\section*{Effective mass and dose composition of a multiple-ion sheath}

\subsection*{Premises and notation}

I consider a flat target held at the constant potential $-V_0$ relative to the plasma, with $V_0>0$. The plasma contains several species of singly charged positive ions, labelled $j$, with masses $M_j$. The total ion density is $n_0$, and species $j$ has the density $f_jn_0$, so that
\begin{equation}
f_j\ge 0,\qquad \sum_j f_j=1 .
\label{eq:fractions}
\end{equation}
Here $e>0$ is the elementary charge, $s(t)$ is the distance from the target to the sheath edge, and a dot denotes a time derivative. All fluxes and doses are per unit target area. I use SI units and the following premises.

\begin{enumerate}
\item The sheath is planar, and its edge moves away from the target, $\dot s>0$.
\item Ahead of the edge the plasma is uniform and its ions are at rest. There is no Bohm drift towards the edge.
\item The sheath contains no electrons. At its edge the potential and the electric field vanish.
\item Ions cross the sheath without collisions, and none are created or destroyed there.
\item The sheath is quasi-static. At each instant its potential is the stationary one for the momentary width $s$, and the flux of each species is the same through every plane of the sheath. This flux equals the rate at which the edge uncovers that species.
\end{enumerate}

I want two things from these premises: the single mass that reproduces the motion of the edge, and the composition of the ions that the edge uncovers.

\subsection*{Ions uncovered by the moving edge}

During a short time $dt$ the edge advances by $\dot s\,dt$. By premise 2 the layer it passes contains $f_jn_0\dot s\,dt$ ions of species $j$ per unit area. No ion arrives by drift, so this is the whole supply. With premise 5 the flux through the sheath is
\begin{equation}
\Gamma_j=f_jn_0\dot s .
\label{eq:flux}
\end{equation}
Summing over the species and using (\ref{eq:fractions}), I get the total flux $\Gamma=n_0\dot s$. Therefore
\begin{equation}
\frac{\Gamma_j}{\Gamma}=f_j .
\label{eq:share}
\end{equation}
The masses have cancelled because all species are met by the same moving edge. They return when I ask how much space charge a given flux places in the sheath.

\subsection*{Space charge of the mixture}

I measure $x$ from the instantaneous edge towards the target, so the edge is at $x=0$ and the target at $x=s$. Let $\phi(x)$ be the potential and let $\psi=-\phi\ge 0$. The boundary values are
\begin{equation}
\psi(0)=0,\qquad \psi'(0)=0,\qquad \psi(s)=V_0 .
\label{eq:boundary}
\end{equation}

An ion starts from rest at the edge and falls through the potential difference $\psi$. Energy conservation in the stationary potential gives
\begin{equation}
\frac12M_jv_j^2=e\psi,\qquad v_j=\sqrt{\frac{2e\psi}{M_j}} .
\label{eq:speed}
\end{equation}
Since the flux is the product of density and speed, the local density of species $j$ is
\begin{equation}
n_j(x)=\frac{\Gamma_j}{v_j}
=\Gamma_j\sqrt{\frac{M_j}{2e}}\;\psi^{-1/2}.
\label{eq:density}
\end{equation}

Poisson's equation reads $\phi''=-(e/\varepsilon_0)\sum_jn_j$. In terms of $\psi$ the sign becomes positive:
\begin{equation}
\psi''=K\psi^{-1/2},\qquad
K=\frac{e}{\varepsilon_0\sqrt{2e}}\sum_j\Gamma_j\sqrt{M_j}.
\label{eq:poisson}
\end{equation}
Every species has the same dependence on $\psi$, so the mixture enters through the one constant $K$.

I multiply (\ref{eq:poisson}) by $\psi'$ and integrate from the edge. The left side gives $\frac12\psi'^2$ and the right side gives $2\psi^{1/2}K$. The constant of integration is zero by (\ref{eq:boundary}). For $x>0$ the potential falls towards the target, so $\psi'$ is positive and
\begin{equation}
\psi'=2\sqrt K\,\psi^{1/4}.
\label{eq:firstintegral}
\end{equation}
Separating the variables and integrating once more from $\psi(0)=0$ gives
\begin{equation}
\frac43\psi^{3/4}=2\sqrt K\,x,
\qquad
\psi^{3/2}=\frac94Kx^2 .
\label{eq:secondintegral}
\end{equation}
At the target this becomes $V_0^{3/2}=\frac94Ks^2$. Dividing the general relation by its value at the target, I obtain the profile
\begin{equation}
\psi(x)=V_0\left(\frac{x}{s}\right)^{4/3}.
\label{eq:profile}
\end{equation}
Putting $K$ back into the condition at the target yields the Child law of the mixture,
\begin{equation}
\sum_j\Gamma_j\sqrt{M_j}
=\frac49\,\frac{\varepsilon_0}{e}\sqrt{2e}\;
\frac{V_0^{3/2}}{s^2}.
\label{eq:child}
\end{equation}
For a given voltage and width, the law fixes a mass-weighted sum of fluxes. The separate fluxes follow from the supply at the edge, which is (\ref{eq:flux}).

\subsection*{The effective mass}

I insert (\ref{eq:flux}) into (\ref{eq:child}) and take the common factor $n_0\dot s$ out of the sum:
\begin{equation}
n_0\dot s\sum_jf_j\sqrt{M_j}
=\frac49\,\frac{\varepsilon_0}{e}\sqrt{2e}\;
\frac{V_0^{3/2}}{s^2}.
\label{eq:mixturemotion}
\end{equation}
A plasma of the same total density $n_0$ with a single ion mass $M_{\rm eff}$ would obey
\begin{equation}
n_0\dot s\sqrt{M_{\rm eff}}
=\frac49\,\frac{\varepsilon_0}{e}\sqrt{2e}\;
\frac{V_0^{3/2}}{s^2}.
\label{eq:singlemotion}
\end{equation}
The two edges have the same speed at every width and voltage precisely when
\begin{equation}
\boxed{\;\sqrt{M_{\rm eff}}=\sum_jf_j\sqrt{M_j}\;}
\label{eq:meff}
\end{equation}
This is the required average. The square root comes from the speed in (\ref{eq:speed}), and the weights $f_j$ come from the sweeping edge in (\ref{eq:flux}).

I compare it with the arithmetic mean mass $\bar M=\sum_jf_jM_j$. Expanding the square and using (\ref{eq:fractions}) and (\ref{eq:meff}),
\begin{equation}
\sum_jf_j\left(\sqrt{M_j}-\sqrt{M_{\rm eff}}\right)^2
=\bar M-2M_{\rm eff}+M_{\rm eff}
=\bar M-M_{\rm eff}.
\label{eq:variance}
\end{equation}
The left side is a weighted sum of squares. Hence $M_{\rm eff}\le\bar M$, with equality if all species present have the same mass. At a given width the edge speed is proportional to the inverse square root of the mass inserted. Using $\bar M$ in place of $M_{\rm eff}$ would therefore multiply the speed by $\sqrt{M_{\rm eff}/\bar M}$ and make the edge too slow for a mixture of unequal masses.

\subsection*{Motion of the edge}

I define a reference length and a reference speed,
\begin{equation}
s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}},\qquad
u_0=\sqrt{\frac{2e}{M_{\rm eff}}V_0}.
\label{eq:scales}
\end{equation}
Their product $s_0^2u_0$ equals
$2\varepsilon_0V_0^{3/2}\sqrt{2e}/(en_0\sqrt{M_{\rm eff}})$.
Comparison with (\ref{eq:singlemotion}) gives
\begin{equation}
\dot s=\frac29u_0\left(\frac{s_0}{s}\right)^2 .
\label{eq:edge}
\end{equation}
I start the clock when the quasi-static sheath has the width $s_i$. Multiplying (\ref{eq:edge}) by $s^2$ turns the left side into one third of the derivative of $s^3$, and integration gives
\begin{equation}
s(t)=\left(s_i^3+\frac23s_0^2u_0t\right)^{1/3}.
\label{eq:width}
\end{equation}
The composition enters this motion through $M_{\rm eff}$ in $u_0$; the reference length $s_0$ contains no mass.

\subsection*{Composition of the dose}

Integrating (\ref{eq:flux}) from the start of the clock to time $t$, I obtain the dose of species $j$ in ions per unit area,
\begin{equation}
D_j(t)=f_jn_0\,[s(t)-s_i],
\qquad
\frac{D_j}{\sum_kD_k}=f_j .
\label{eq:dose}
\end{equation}
The total dose depends on the masses through the distance travelled by the edge. The fractions do not. Thus species $j$ supplies the fraction $f_j$ of the uncovered ions and, in the quasi-static model, the same fraction of the ions reaching the target.

For the mixture of PH$_2^+$ and H$_2^+$ I write the ion fractions as $f_{\rm P}$ and $f_{\rm H}=1-f_{\rm P}$. Each PH$_2^+$ ion carries one phosphorus atom and two hydrogen atoms, and each H$_2^+$ ion carries two hydrogen atoms. With the total ion dose $D$, the atoms delivered are
\begin{equation}
D_{\rm P\ atoms}=f_{\rm P}D,\qquad
D_{\rm H\ atoms}=2f_{\rm P}D+2f_{\rm H}D=2D.
\label{eq:atoms}
\end{equation}
The phosphorus share of the delivered atoms is therefore $f_{\rm P}/(2+f_{\rm P})$. These are atoms arriving at the surface; retention in the target is a separate question.

The ion charge delivered per unit area is $Q=eD$. It follows that the phosphorus dose is $f_{\rm P}Q/e$, so converting ion charge into phosphorus dose requires the density fraction and no mass factor.

Dilution also changes the rate of delivery. At fixed $V_0$ and $s$, let $C$ denote the right side of (\ref{eq:child}). With the two masses written $M_{\rm P}$ for PH$_2^+$ and $M_{\rm H}$ for H$_2^+$, the flux of PH$_2^+$ is
\begin{equation}
\Gamma_{\rm P}=
\frac{f_{\rm P}C}
{f_{\rm P}\sqrt{M_{\rm P}}+(1-f_{\rm P})\sqrt{M_{\rm H}}}.
\label{eq:pflux}
\end{equation}
Differentiation with respect to $f_{\rm P}$ leaves
\begin{equation}
\frac{\partial\Gamma_{\rm P}}{\partial f_{\rm P}}
=\frac{C\sqrt{M_{\rm H}}}{M_{\rm eff}}>0 .
\label{eq:pfluxslope}
\end{equation}
Adding H$_2^+$ at fixed voltage and width lowers $f_{\rm P}$ and hence the phosphorus flux, although the smaller effective mass raises the total ion flux $C/\sqrt{M_{\rm eff}}$.

\subsection*{Ions inside the sheath have another composition}

Equation (\ref{eq:density}) shows that the density of a species at any plane inside the sheath is proportional to $\Gamma_j\sqrt{M_j}$. With (\ref{eq:flux}) and (\ref{eq:meff}) its share of the ions there is
\begin{equation}
g_j=\frac{f_j\sqrt{M_j}}{\sum_kf_k\sqrt{M_k}}
=f_j\sqrt{\frac{M_j}{M_{\rm eff}}}.
\label{eq:inside}
\end{equation}
Species heavier than $M_{\rm eff}$ are enriched in the sheath because they move more slowly. Their share of the flux remains $f_j$, since the product of density and speed cancels the mass factor. I must therefore use $f_j$ for the dose and $g_j$ for the instantaneous content of the sheath.

The content also lets me measure the term dropped by premise 5. Let $N_j$ be the number of ions of species $j$ in the sheath per unit area. I integrate (\ref{eq:density}) with the profile (\ref{eq:profile}). The integral required is
\begin{equation}
\int_0^s\psi^{-1/2}\,dx
=V_0^{-1/2}\int_0^s\left(\frac{x}{s}\right)^{-2/3}dx
=3V_0^{-1/2}s ,
\label{eq:integral}
\end{equation}
which gives $N_j=3\Gamma_j\sqrt{M_j/(2e)}\,V_0^{-1/2}s$. Substitution of (\ref{eq:flux}) and (\ref{eq:edge}) then yields
\begin{equation}
N_j=f_jn_0s\,\epsilon_j,\qquad
\epsilon_j=\frac23\left(\frac{s_0}{s}\right)^2
\sqrt{\frac{M_j}{M_{\rm eff}}}.
\label{eq:storage}
\end{equation}
As a check on the space charge, I sum over species. By (\ref{eq:meff}), $\sum_jf_j\epsilon_j=\frac23(s_0/s)^2$, so the charge is
\begin{equation}
e\sum_jN_j=\frac43\,\frac{\varepsilon_0V_0}{s}
=\varepsilon_0\psi'(s).
\label{eq:gauss}
\end{equation}
This agrees with Gauss's law for a field that vanishes at the edge.

Without the quasi-static premise, conservation of species $j$ reads
\begin{equation}
\Gamma_j^{\rm target}=f_jn_0\dot s-\dot N_j .
\label{eq:balance}
\end{equation}
At constant voltage, (\ref{eq:storage}) makes $N_j$ proportional to $1/s$. Hence $-\dot N_j=N_j\dot s/s=\epsilon_jf_jn_0\dot s$. The number $\epsilon_j$ is thus the storage term, evaluated with the quasi-static profile, relative to the uncovering rate. Premise 5 requires $\epsilon_j\ll1$ for every species, and the heaviest species gives the strictest condition.

\subsection*{Why the absence of drift matters}

To see what premise 2 does to the composition, I let species $j$ approach the edge with a speed $u_j\ge0$ while keeping its density fraction at the edge equal to $f_j$. In the frame of the edge its approach speed is $\dot s+u_j$, and the collection rate is $f_jn_0(\dot s+u_j)$. With $\bar u=\sum_kf_ku_k$, the collected fraction $F_j$ satisfies
\begin{equation}
F_j=f_j\frac{\dot s+u_j}{\dot s+\bar u},
\qquad
F_j-f_j=f_j\frac{u_j-\bar u}{\dot s+\bar u}.
\label{eq:drift}
\end{equation}
Unequal drifts therefore alter the collected composition. For $u_j=0$ the difference vanishes and (\ref{eq:share}) is recovered.

\subsection*{Illustration: PH$_2^+$ and H$_2^+$ in hydrogen-diluted phosphine}

I take a model plasma with an assumed PH$_2^+$ fraction $f_{\rm P}=$ 0.6, leaving $f_{\rm H}=$ 0.4, and an assumed total ion density of 1.0 × 10¹⁰ cm$^{-3}$. The ion masses are 32.99 amu for PH$_2^+$ and 2.016 amu for H$_2^+$. The target voltage is $V_0=$ 5 kV. I assume that the sheath is already quasi-static at the width $s_i=$ 3$\,s_0$ and follow it for a further 500 ns. The plasma ions are at rest, as in premise 2.

From (\ref{eq:meff}) the effective mass is
\begin{equation}
M_{\rm eff}=\left(f_{\rm P}\sqrt{M_{\rm P}}
+f_{\rm H}\sqrt{M_{\rm H}}\right)^2,
\label{eq:example}
\end{equation}
which evaluates to 16.1 amu. The arithmetic mean is 20.6 amu. Using that mean in the sheath law would multiply the edge speed at a given width by 0.884.

The scales (\ref{eq:scales}) are $s_0=$ 7.43 mm and $u_0=$ 2.45 × 10⁵ m/s. Equation (\ref{eq:width}) takes the edge from 22.3 mm to 25.0 mm. Over this interval (\ref{eq:dose}) and (\ref{eq:atoms}) give the following doses.

\begin{center}
\begin{tabular}{ll}
Quantity & Dose (cm$^{-2}$)\\
\hline
All ions & 2.68 × 10⁹\\
PH$_2^+$ ions & 1.61 × 10⁹\\
H$_2^+$ ions & 1.07 × 10⁹\\
Phosphorus atoms & 1.61 × 10⁹\\
Hydrogen atoms & 5.37 × 10⁹\\
\end{tabular}
\end{center}

The PH$_2^+$ share of the ion dose is 0.600, equal to its density fraction in the plasma. Phosphorus makes up 0.231 of the delivered atoms. Inside the sheath, by contrast, (\ref{eq:inside}) gives PH$_2^+$ a share of 0.859 of the ions present.

How far does the content of the sheath depart from the dose when the mixture is changed? The plot shows the PH$_2^+$ share of both against $f_{\rm P}$, with the ion masses held at 32.99 amu and 2.016 amu. The dose follows the plasma fraction along a straight line, while the share inside the sheath lies above it for every true mixture and reaches one half already at $f_{\rm P}=$ 0.20.

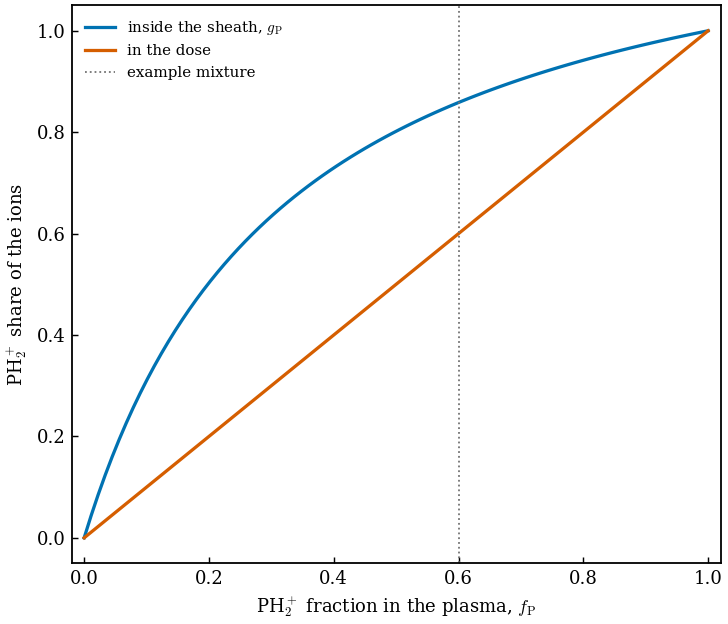

For PH$_2^+$, the heavier species, the storage ratio $\epsilon_{\rm P}$ falls from 0.106 at the start to 0.0844 at the end of the interval. For H$_2^+$ the corresponding values are 0.0262 and 0.0209. These ratios state the size of the storage term omitted from the doses in the table. Within the quasi-static model, the edge moves with the effective mass of 16.1 amu, while the ion dose retains the plasma fractions 0.6 and 0.4.